# Image-potential states at a hard wall: levels referred to the Fermi level

## Statement

An electron of mass $m$ and charge $-e$ moves in the vacuum $z>0$ in front of a flat, isotropic medium of static relative permittivity $\varepsilon_r>1$. The surface is a hard wall, so $\psi(0)=0$, and no external field is applied. With

$$\beta=\frac{\varepsilon_r-1}{\varepsilon_r+1},\qquad V(z)=-\frac{\beta e^2}{16\pi\varepsilon_0 z},$$

the bound levels, for $n=1,2,3,\dots$ and wave vector $\mathbf k$ parallel to the surface, are

$$E_n(k)-E_F=\Phi-\frac{\beta^2\,\mathrm{Ry}}{16\,n^2}+\frac{\hbar^2k^2}{2m},\qquad \langle z\rangle_n=\frac{6n^2a_0}{\beta}.$$

Here $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$, $\mathrm{Ry}=\hbar^2/(2ma_0^2)$, and $\mathrm{Ry}/16$ is 0.850 eV. The local vacuum level $E_{\rm vac}$ is the energy of an electron at rest in front of this face, at a distance where $V$ has dropped to zero. The work function of the face is $\Phi=E_{\rm vac}-E_F$.

For graphite (0001) the compiled work function is 4.7 eV (Tran 2019). The response is modelled by an assumed $\beta=$ 1, the limit $\varepsilon_r\to\infty$. The model then puts the $n=1$ level at $k=0$ at 3.85 eV above $E_F$.

## Wrong attempt

**This attempt is wrong, and so is its answer.**

1. The motion normal to the surface obeys
$$-\frac{\hbar^2}{2m}\psi''-\frac{\beta e^2}{16\pi\varepsilon_0z}\psi=\epsilon\,\psi,\qquad \psi(0)=0.$$
2. This is the radial hydrogen problem for zero angular momentum with nuclear charge number $\beta/4$. Hence $\epsilon_n=-\beta^2\mathrm{Ry}/(16n^2)$.
3. Energies in the solid are counted from the Fermi level, so $E_n=E_F+\epsilon_n$ at $k=0$.
4. For the graphite model, the $n=1$ level therefore lies 0.85 eV below $E_F$. **(Wrong answer.)**

## Symptom

Let $n\to\infty$. The binding energy tends to zero and $\langle z\rangle_n$ grows without bound, so the series must end at the energy of a free electron at rest in front of the face. The attempt makes it end at $E_F$. Taking an electron from the Fermi level to rest outside would then cost no energy, which contradicts the work function of 4.7 eV.

## Faulty line

Line 3 is at fault. The potential in line 1 vanishes for $z\to\infty$, so $\epsilon_n$ is measured from $E_{\rm vac}$. The line must read

$$E_n=E_{\rm vac}+\epsilon_n=E_F+\Phi+\epsilon_n .$$

Lines 1 and 2 stand.

## Mended derivation

**Potential and its zero.** The electron at $z$ induces an image charge $+\beta e$ at $-z$. The separation is $2z$, and the force on the electron is

$$F(z)=-\frac{\beta e^2}{4\pi\varepsilon_0(2z)^2}.$$

With $F=-dV/dz$ and the choice $V(\infty)=0$,

$$V(z)=\int_z^\infty F(s)\,ds=-\frac{\beta e^2}{16\pi\varepsilon_0z}.$$

This choice fixes the reference: total energy zero belongs to an electron at rest far from the surface, that is, to $E_{\rm vac}$.

**Separation.** Since $V$ depends on $z$ alone, the product $e^{i\mathbf k\cdot\mathbf r_\parallel}\psi(z)$ solves the Schrödinger equation. The parallel motion adds $\hbar^2k^2/(2m)$ to $\epsilon$.

**Levels.** Put $a=4a_0/\beta$, so that $\beta e^2/(16\pi\varepsilon_0)=\hbar^2/(ma)$. For a bound state write $\epsilon=-\hbar^2\kappa^2/(2m)$ with $\kappa>0$, and set $\rho=2\kappa z$, $\lambda=1/(\kappa a)$. Then

$$\frac{d^2\psi}{d\rho^2}=\left(\frac14-\frac{\lambda}{\rho}\right)\psi .$$

The exponents at $\rho=0$ are 0 and 1, and the hard wall selects 1. Inserting $\psi=\rho\,e^{-\rho/2}w(\rho)$ gives Kummer's equation,

$$\rho w''+(2-\rho)w'-(1-\lambda)w=0,\qquad w=M(1-\lambda,2,\rho).$$

Unless the series for $M$ terminates, $\psi$ grows as $e^{\rho/2}\rho^{-\lambda}/\Gamma(1-\lambda)$ at large $\rho$. A normalisable state therefore requires $\lambda=n=1,2,3,\dots$, and $\kappa=1/(na)$. Hence

$$\epsilon_n=-\frac{\hbar^2}{2ma^2n^2}=-\frac{\beta^2\,\mathrm{Ry}}{16\,n^2}.$$

Adding $E_{\rm vac}=E_F+\Phi$ and the parallel energy gives the stated levels.

**Mean distance.** Up to normalisation, $\psi_n=\rho\,e^{-\rho/2}L^{(1)}_{n-1}(\rho)$. The associated Laguerre polynomials obey

$$\rho L^{(1)}_{n-1}=2nL^{(1)}_{n-1}-nL^{(1)}_{n}-nL^{(1)}_{n-2},\qquad \int_0^\infty\rho\,e^{-\rho}L^{(1)}_jL^{(1)}_l\,d\rho=(j+1)\,\delta_{jl},$$

with $L^{(1)}_{-1}=0$. It follows that

$$\int_0^\infty\psi_n^2\,d\rho=2n^2,\qquad \int_0^\infty\rho\,\psi_n^2\,d\rho=4n^3+n^2(n+1)+n^2(n-1)=6n^3 .$$

Thus $\langle\rho\rangle=3n$. Because $z=na\rho/2$, the mean distance is $\langle z\rangle_n=3n^2a/2=6n^2a_0/\beta$. $\blacksquare$

## Size of the error on graphite (0001)

Subtracting the wrong energy from the right one leaves

$$(\Phi+\epsilon_n)-\epsilon_n=\Phi .$$

Every level is placed too low by 4.7 eV, whatever $n$, $k$ and $\beta$ are. This shift is 5.5 times the model's binding energy for $n=1$. Level spacings within the series are unaffected, so they cannot reveal the slip.

The right $n=1$ level lies between $E_F$, the zero of the energy axis, and the vacuum level, which the potential energy approaches far from the surface; the wrong level lies below $E_F$. The curve is $\Phi+V(z)$ for the graphite model, with $\Phi=$ 4.7 eV and $\beta=$ 1, and both levels are drawn at $k=0$.

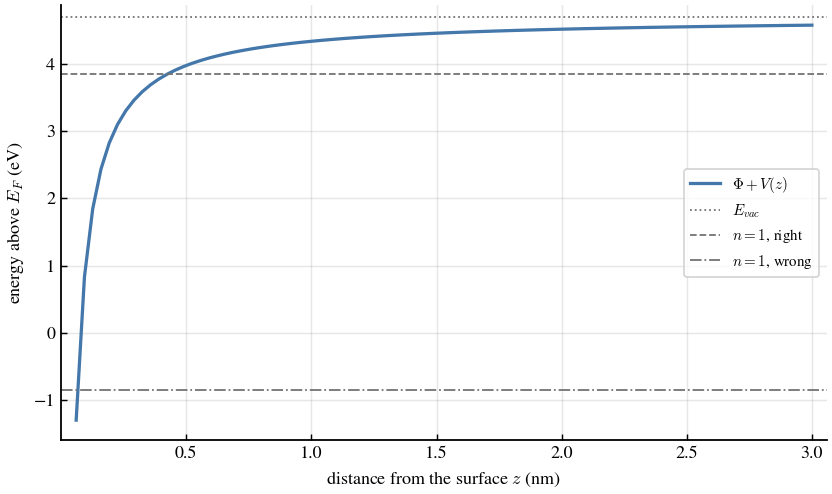

The table gives the model's values at $k=0$.

| $n$ | Wrong $E_n-E_F$ (eV) | Right $E_n-E_F$ (eV) | $\langle z\rangle_n$ (nm) |
|---|---|---|---|
| 1 | -0.85 | 3.85 | 0.32 |
| 2 | -0.21 | 4.49 | 1.27 |
| 3 | -0.09 | 4.61 | 2.86 |

**Inverse photoemission.** Let an electron arrive at normal incidence with kinetic energy $E_{\rm kin}=$ 5 eV, measured just outside the image potential, and drop into the $n=1$ level at $k=0$ by emitting one photon. Its initial energy is $E_F+\Phi+E_{\rm kin}$, so energy conservation gives

$$h\nu=(\Phi+E_{\rm kin})-(\Phi+\epsilon_1)=E_{\rm kin}-\epsilon_1 .$$

The work function cancels, and the photon energy is 5.85 eV. The wrong level would give $E_{\rm kin}+\Phi-\epsilon_1$, or 10.55 eV.

**Two-photon photoemission.** To lift an electron from a state at or below $E_F$ into the $n=1$ level at $k=0$, a single pump photon needs at least $\Phi+\epsilon_1$, which is 3.85 eV in the model. The wrong attempt puts this level below $E_F$, where it is filled at zero temperature and cannot accept the electron.